Source number for a multiplexed single-photon supply

1. Statement and conventions

A pair source emits signal and idler photons in equal numbers, and that number is random. Counting the idler photons therefore tells how many signal photons are present; this is called heralding. A multiplexed supply runs N sources in the same cycle and sends to its output the signal of a source whose count was one. Under the premises of section 2, a single-mode squeezed source yields one pair with probability at most 1/4, and the supply succeeds with probability at most 1 − (3/4)^N. A success probability above 99 percent then takes at least 17 sources. Here the sources are pairs of resonances of one microring, and the switch is a frequency shifter that moves the chosen signal to a common colour.

A source is called single-mode when it has one signal mode and one idler mode. "One pair" and "one photon" mean that the number equals 1, so an output with no photon and an output with two or more are both failures. All probabilities refer to one cycle of the supply.

Frequencies are angular unless they are divided by 2π. A prime denotes a time derivative, a star a complex conjugate and a dagger an adjoint. A mode with annihilation operator a has [a, a†] = 1 and number states |n⟩ with

a|n⟩ = √n |n−1⟩,   a†|n⟩ = √(n+1) |n+1⟩.

Operators of different modes commute. States obey the Schrödinger equation iħ|ψ⟩′ = H|ψ⟩.

2. Premises

P1, the ring. The resonances are labelled by an integer k, their azimuthal order counted from the pumped resonance. Their frequencies are

ω_k = ω_0 + kΩ + Dk²/2,   (1)

where Ω is the free spectral range and D describes the dispersion. Source m, with m = 1, …, N, consists of the signal resonance k = m, with operator a_m, and the idler resonance k = −m, with operator b_m.

P2, the pump. The pump is a classical, undepleted field of frequency ω_p that acts from t = 0 to t = τ. Four-wave mixing turns two pump photons into one photon in resonance m and one in resonance −m, which conserves the sum of the azimuthal orders. During this interval the signal and idler modes have no loss, and their Hamiltonian is

H/ħ = Σ_m [ (ω_m + σ) a_m†a_m + (ω_(−m) + σ) b_m†b_m + i g_m (e^(−2iω_p t) a_m†b_m† − e^(2iω_p t) a_m b_m) ].   (2)

The pair-creation rate g_m(t) is real, and σ(t) is a real shift that the pump imposes on all signal and idler resonances alike. Both are bounded, piecewise continuous functions of time. The model contains no coupling other than those in (2).

P3, the cycle. Every cycle starts with all signal and idler modes in the vacuum. After the pump has ended, the state of each resonance is transferred without loss to one travelling wave-packet mode of the same frequency. We keep the symbols a_m and b_m for these wave packets.

P4, the detector. The idler wave packets are separated by colour without loss, and each meets a perfect number-resolving detector. Such a detector performs the projective measurement of b_m†b_m and reports its eigenvalue n_m. The list (n_1, …, n_N) is called the record. The signal wave packets are stored without loss until the record is known.

P5, the switch. There is one output mode, with operator d, a fixed envelope and the common frequency ω_out. It starts in the vacuum. On the basis of the record, the switch chooses one signal mode or none. If it chooses m, a classical drive supplies the frequency difference ω_out − ω_m and couples that mode to the output. In the frame rotating with the two modes the coupling is

H_s = iħχ(t) (d†a_m − a_m†d),   (3)

with a real rate χ(t) and pulse area θ = ∫χ dt. All light outside the mode d is then discarded. The switch is called ideal when θ = π/2 for every choice of m. We take it to be ideal except where a conversion efficiency η is named.

3. The ring splits into independent sources

We first remove the optical frequencies from (2). Transform the state with the unitary operator

R(t) = exp{ it Σ_m [ (ω_p + mΩ) a_m†a_m + (ω_p − mΩ) b_m†b_m ] }.

This operator multiplies each number state by a phase, so it changes no photon-number probability. The transformed state evolves with the Hamiltonian RHR† + iħR′R†.

In the first term, a_m† acquires the factor e^(i(ω_p + mΩ)t) and b_m† the factor e^(i(ω_p − mΩ)t). Their product is e^(2iω_p t), which cancels the time-dependent phase in (2). The second term subtracts ω_p + mΩ from the signal frequency and ω_p − mΩ from the idler frequency. By (1) the two remainders are equal. The transformed Hamiltonian is therefore the sum over m of

H_m/ħ = Δ_m (a_m†a_m + b_m†b_m) + i g_m (a_m†b_m† − a_m b_m),   (4)

with the detuning

Δ_m = ω_0 + σ − ω_p + Dm²/2.   (5)

Terms with different m contain different modes, so they commute, at equal and at unequal times. The evolution operator is then a product of one factor for each source. The initial vacuum of P3 is a product state, and a product of evolution operators keeps it one. The N sources are thus in a product state at the end of the pump, although they share a ring and a pump field. We can solve for one source at a time, and we drop the index m in sections 4 to 6.

4. The state of one source

The Hamiltonian (4) creates and destroys signal and idler photons together, so it commutes with a†a − b†b. The vacuum has eigenvalue zero of this difference, and the state keeps that eigenvalue. It can therefore be expanded in the states |n, n⟩, which have n photons in each mode:

|ψ⟩ = Σ_n c_n(t) |n, n⟩,   n = 0, 1, 2, …

Initially c_0 = 1 and all other amplitudes vanish. The ladder rules of section 1 give

a†b† |n, n⟩ = (n+1) |n+1, n+1⟩,
ab |n, n⟩ = n |n−1, n−1⟩.

Insert the expansion in the Schrödinger equation and compare the coefficients of |n, n⟩:

c_n′ = −2iΔ n c_n + g [ n c_(n−1) − (n+1) c_(n+1) ].   (6)

Try amplitudes that form a geometric sequence, c_n = Cλⁿ, with complex functions C(t) and λ(t). The initial state corresponds to C = 1 and λ = 0, with λ⁰ read as 1. The left side of (6) becomes

C′λⁿ + nCλ^(n−1) λ′,

and the right side becomes

−gCλ^(n+1) + nCλ^(n−1) (g − 2iΔλ − gλ²).

The two sides agree for every n if the terms without the factor n agree and the terms with that factor agree. This leaves two equations:

C′ = −gλC,   λ′ = g − 2iΔλ − gλ².   (7)

To solve them, let u(t) and v(t) be the solution of the linear system

u′ = gv,   v′ = gu − 2iΔv,   u(0) = 1,   v(0) = 0.   (8)

Because g and Δ are real, this system gives

(|u|²)′ = 2g Re(u*v),
(|v|²)′ = 2g Re(v*u) + 2 Re(−2iΔ|v|²) = 2g Re(u*v).

The two derivatives are equal, so the difference keeps its initial value:

|u|² − |v|² = 1.   (9)

In particular u does not vanish, and we may set C = 1/u and λ = v/u. With (8) we find

C′ = −u′/u² = −gv/u² = −gλC,
λ′ = v′/u − vu′/u² = g − 2iΔλ − gλ².

These are the equations (7), and the initial values are the required ones. The state at the end of the pump is therefore

|ψ⟩ = (1/u) Σ_n (v/u)ⁿ |n, n⟩,   (10)

with u and v taken at t = τ. A state of this form is called a two-mode squeezed vacuum.

Define μ = |v(τ)|². By (9), |u(τ)|² = 1 + μ, and the probability of n pairs is

p_n = |c_n|² = μⁿ/(1 + μ)^(n+1).   (11)

With x = μ/(1 + μ), which is less than 1, this reads p_n = (1 − x)xⁿ. The geometric series Σ xⁿ = 1/(1 − x) shows that the probabilities add up to 1. Differentiating that series and multiplying by x gives Σ n xⁿ = x/(1 − x)². Hence

Σ n p_n = x/(1 − x) = μ,

and μ is the mean number of pairs.

We have assumed no particular time dependence of g or Δ. The pump strength, the pulse shape and the detuning therefore enter the pair statistics through the single number μ.

5. The mean pair number for a constant pump

Now let g and Δ be constant from t = 0 to t = τ. Differentiate the second equation of (8) and use the first to eliminate u′:

v″ + 2iΔv′ − g²v = 0,   v(0) = 0,   v′(0) = g.

The substitution v = e^(−iΔt) y removes the first derivative and leaves y″ = γ²y, where γ² = g² − Δ². The initial values y(0) = 0 and y′(0) = g select y = (g/γ) sinh γt. The second equation of (8) then supplies u:

v = e^(−iΔt) (g/γ) sinh γt,
u = e^(−iΔt) [ cosh γt + i(Δ/γ) sinh γt ].   (12)

For |Δ| < |g| the constant γ is real, and

μ = (g/γ)² sinh²(γτ).   (13)

For |Δ| > |g| put γ = iκ with κ² = Δ² − g², which turns (13) into μ = (g/κ)² sin²(κτ). At |Δ| = |g| both forms tend to μ = (gτ)². At zero detuning (13) becomes μ = sinh²(gτ), so a suitable pump strength produces any prescribed μ ≥ 0.

6. One source gives one pair with probability at most 1/4

Write q for the probability p_1 of one pair. From (11),

q = μ/(1 + μ)².   (14)

Its derivative is dq/dμ = (1 − μ)/(1 + μ)³, so q rises up to μ = 1 and falls beyond it. To measure the distance from this maximum, define

ε = (1 − μ)/(1 + μ).

The identity (1 + μ)² − (1 − μ)² = 4μ, divided by 4(1 + μ)², gives

q = (1 − ε²)/4 ≤ 1/4.   (15)

Equality holds if and only if ε = 0, that is, μ = 1. Since (11) holds for every pump allowed by P2, no choice of pulse shape, strength or detuning raises q above 1/4.

At μ = 1 the distribution (11) is p_n = (1/2)^(n+1). The source is empty with probability 1/2, holds one pair with probability 1/4, and holds two or more pairs with the remaining probability 1/4. At zero detuning and with a constant positive g, this point is reached when sinh(gτ) = 1. Solving the quadratic equation for e^(gτ) gives

gτ = ln(1 + √2) = 0.881.   (16)

7. What the detectors herald

By section 3, the state of the whole ring is a product of N states of the form (10). When the product is multiplied out, each term has the same list of photon numbers in the signal modes as in the idler modes.

The measurement of P4 projects the idler modes on the numbers in the record. One term of the product survives this projection. By the Born rule, the probability of the record is the squared modulus of the amplitude of that term:

Prob(n_1, …, n_N) = Π_m μ_m^(n_m)/(1 + μ_m)^(n_m + 1).   (17)

Here μ_m is the mean pair number of source m. After the measurement the signal modes are in the number state |n_1, …, n_N⟩, up to an overall phase.

Two consequences follow. First, (17) is a product, so the counts of different sources are independent random variables. Second, the record fixes the photon number of every signal mode. A count n_m = 1, which occurs with probability q_m = μ_m/(1 + μ_m)², leaves signal mode m in the pure one-photon state. A count of two or more identifies a signal mode that holds too many photons, and the switch can pass over it.

8. What the frequency shifter delivers

Let a be the chosen signal mode. The Hamiltonians (3) at different times are multiples of one operator, so they commute, and the evolution operator is

U = exp(θK),   K = d†a − a†d.

The commutation rules give [K, a†] = d† and [K, d†] = −a†. Define A(θ) = Ua†U† and B(θ) = Ud†U†. Differentiation with respect to θ brings down these commutators:

dA/dθ = B,   dB/dθ = −A.

With the initial values A(0) = a† and B(0) = d†, the solution for A is

Ua†U† = a† cos θ + d† sin θ.   (18)

The operator K annihilates the vacuum, so U leaves the vacuum unchanged. Write the state with n signal photons and an empty output as (a†)ⁿ/√(n!) acting on the vacuum. Under U each factor a† is replaced by the right side of (18). For the ideal switch, θ = π/2, that right side is d†, and

U |n⟩_a |0⟩_d = |0⟩_a |n⟩_d.   (19)

The ideal switch thus moves all photons of the chosen mode to the common colour and preserves their number. If the chosen mode has count 1, the output is in the state |1⟩_d. A phase that depends on m cancels in the density operator |1⟩⟨1|, and by P5 the mode d is the same for every m. The delivered state is therefore pure and does not depend on which source supplied it.

9. The success probability of N sources

By (19), the output holds n_m photons if the switch chooses m, and it holds none if the switch makes no choice. A one-photon output therefore requires a record with at least one entry equal to 1. The probability of such a record is an upper limit for every rule of choice.

The following rule reaches that limit: choose the lowest m with n_m = 1, and choose nothing if there is no such m. Under this rule source m is chosen when its own count is 1 and none of the earlier counts is 1. By the independence shown in section 7, this happens with probability

w_m = q_m (1 − q_1)(1 − q_2) … (1 − q_(m−1)),   (20)

where w_1 = q_1. The N choices exclude one another, so the success probability P is the sum of the w_m.

To do the sum, let Q_m = (1 − q_1) … (1 − q_m) be the probability that none of the first m counts is 1, and set Q_0 = 1. Then w_m = Q_(m−1) − Q_m. The intermediate terms cancel in the sum, which leaves Q_0 − Q_N:

P = 1 − Π_m (1 − q_m).   (21)

From (15), each factor is 1 − q_m = (3 + ε_m²)/4 = (3/4)(1 + ε_m²/3). Hence

P = 1 − (3/4)^N Π_m (1 + ε_m²/3).   (22)

Every factor in the last product is at least 1, so

P ≤ 1 − (3/4)^N,   (23)

with equality if and only if μ_m = 1 for every source. The model admits this case: take D = 0 and ω_p = ω_0 + σ with a constant σ, so that all detunings (5) vanish, and give every source the rate fixed by (16).

The best setting of each source is thus μ = 1, whatever the value of N. Equation (22) also shows that a departure from this setting enters the failure probability through ε_m², with no term linear in ε_m.

10. The number of sources

Let δ, with 0 < δ < 1, be the allowed failure probability, and require P > 1 − δ. By (23) and its case of equality, N sources can meet this requirement if and only if

(3/4)^N < δ.

Take the logarithm of both sides and divide by ln(3/4). That logarithm is negative, so the inequality reverses:

N > L,   L = ln(1/δ)/ln(4/3).   (24)

The smallest integer that satisfies this strict inequality is

N_min = ⌊L⌋ + 1,   (25)

where ⌊L⌋ is the largest integer not exceeding L. The source number grows with the logarithm of 1/δ. Each reduction of δ by a factor of ten adds ln 10/ln(4/3) = 8.004 to L.

For a target of 99 percent, δ = 0.01 and L = 16.008. Equation (25) then gives

N_min = 17.

The two neighbouring integers confirm this. With 16 sources the bound (23) is 98.998 percent, which falls short of the target. With 17 sources it is 99.248 percent, which exceeds it.

The bound (23) and the source number (25) hold under P1 to P5 with an ideal switch. They rest on one signal and one idler mode per source, a classical pump, no coupling between sources, no loss, perfect number resolution, and a switch that passes one chosen mode with its photon number unchanged.

11. Margins on the pump and on the switch

For N ≥ N_min the sources need not sit at μ = 1. Suppose first that all have the same μ. By (22), the requirement P > 1 − δ reads [(3 + ε²)/4]^N < δ. Taking the Nth root and solving for ε gives

|ε| < s,   s = √(4δ^(1/N) − 3).   (26)

The radicand is positive because (3/4)^N < δ, and it is less than 1 because δ < 1. Inverting the definition of ε gives μ = (1 − ε)/(1 + ε), so (26) is equivalent to

(1 − s)/(1 + s) < μ < (1 + s)/(1 − s).   (27)

If the μ_m differ but each lies in this interval, each factor 1 − q_m is below δ^(1/N). Their product is then below δ, and the target is still met. For 17 sources and the target of section 10, the interval runs from 0.632 to 1.58.

Next let the pulse area θ have a common value other than π/2, and keep the rule of choice of section 9. The chosen mode holds one photon, and (18) gives

U |1⟩_a |0⟩_d = cos θ |1⟩_a |0⟩_d + sin θ |0⟩_a |1⟩_d.

After the mode a is discarded, the output holds one photon with probability η = sin²θ and is empty otherwise. We call η the conversion efficiency. It is the same for every chosen source, so the probability of a one-photon output is

P_out = ηP ≤ η [1 − (3/4)^N].   (28)

Under this rule no number of sources meets the target if η ≤ 1 − δ. If η > 1 − δ and all μ_m = 1, the requirement P_out > 1 − δ becomes (3/4)^N < (η − 1 + δ)/η, or

N > ln[η/(η − 1 + δ)]/ln(4/3).   (29)

For η = 1 this reduces to (24). Solved for η instead, the same requirement shows that 17 sources at μ = 1 exceed 99 percent when η is above 99.75 percent.

The failure probability falls along a straight line on a logarithmic scale when the switch is ideal, but levels off towards 1 − η when it is not. The figure shows 1 − P_out from (28) with all μ_m = 1 and N drawn as a continuous variable. The ideal line crosses the allowed failure δ = 0.01 just beyond 16 sources, the curve for η = 0.9975 crosses it at N_min = 17, and the curve for η = 1 − δ = 0.99 approaches it without ever reaching it.

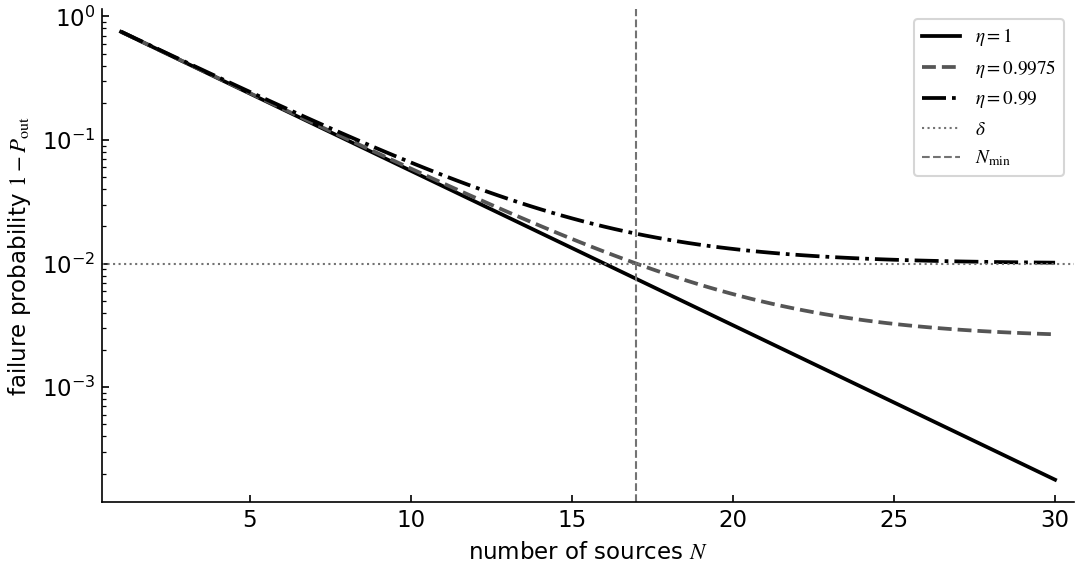

12. Numerical illustration: eight frequency modes of one ring

Take a ring with N = 8 signal modes, m = 1 to 8, each heralded by its idler mode −m. By (23), no pump setting gives a success probability above

1 − (3/4)⁸ = 89.99 percent.

To follow one particular setting we use a model ring, and the values that depend on its parameters belong to that model. We assume a vacuum wavelength of 1550 nm for the resonance k = 0, a free spectral range Ω/2π = 200 GHz and a dispersion D/2π = 40 MHz. We also assume a constant pump of duration τ = 100 ps that gives all eight sources the same rate g.

The pump frequency is set to ω_p = ω_0 + σ, so that (5) becomes Δ_m = Dm²/2. The rate is set by (16), which gives g = 8.81 ns⁻¹. The largest detuning has Δ_8 τ = 0.804, which is below gτ = 0.881. The constant γ is therefore real for all eight sources, and (13) applies as written.

We place the common colour at ω_out = ω_0 + k_out Ω with k_out = 4.5, between the fourth and fifth signal resonances. Its vacuum wavelength is 1542.8 nm. By (1), the shift applied to signal m is

ω_out − ω_m = (k_out − m)Ω − Dm²/2.

The table lists this shift divided by 2π, the detuning times the pump duration, the mean pair number from (13), the one-pair probability from (14), and the probability from (20) that the source is chosen.

m    shift (GHz)    Δ_m τ    μ_m      q_m       w_m
1    699.98    0.013    1.000    0.2500    0.2500
2    499.92    0.050    0.999    0.2500    0.1875
3    299.82    0.113    0.996    0.2500    0.1406
4    99.68    0.201    0.987    0.2500    0.1055
5    -100.50    0.314    0.969    0.2499    0.0791
6    -300.72    0.452    0.937    0.2497    0.0593
7    -500.98    0.616    0.885    0.2491    0.0444
8    -701.28    0.804    0.811    0.2473    0.0331

The sum of the last column and the product formula (22) both give P = 89.94 percent with an ideal switch. Dispersion lowers the mean pair number of the eighth source by 19 percent from its best value. Because that departure enters (15) through ε², its one-pair probability falls by 1.1 percent of the maximum 1/4. All eight departures together put P 0.053 percentage points below the bound.

With an assumed conversion efficiency η = 0.9, equation (28) gives one photon at the common colour in 80.9 percent of the cycles. In 10.1 percent no source has a count of 1. In the remaining 9.0 percent a photon is heralded but is not converted. This efficiency lies below the target of 99 percent, so by (28) added sources cannot make up for it under the rule of section 9.

With an ideal switch, the eight-mode ring is 9 sources short of N_min. If independent copies of the ring feed one such switch, (21) applies to all their sources together, and the failure probabilities of the rings multiply. Two copies give 98.987 percent and miss the target, as (25) requires for sixteen sources. Three copies give 99.90 percent and exceed it.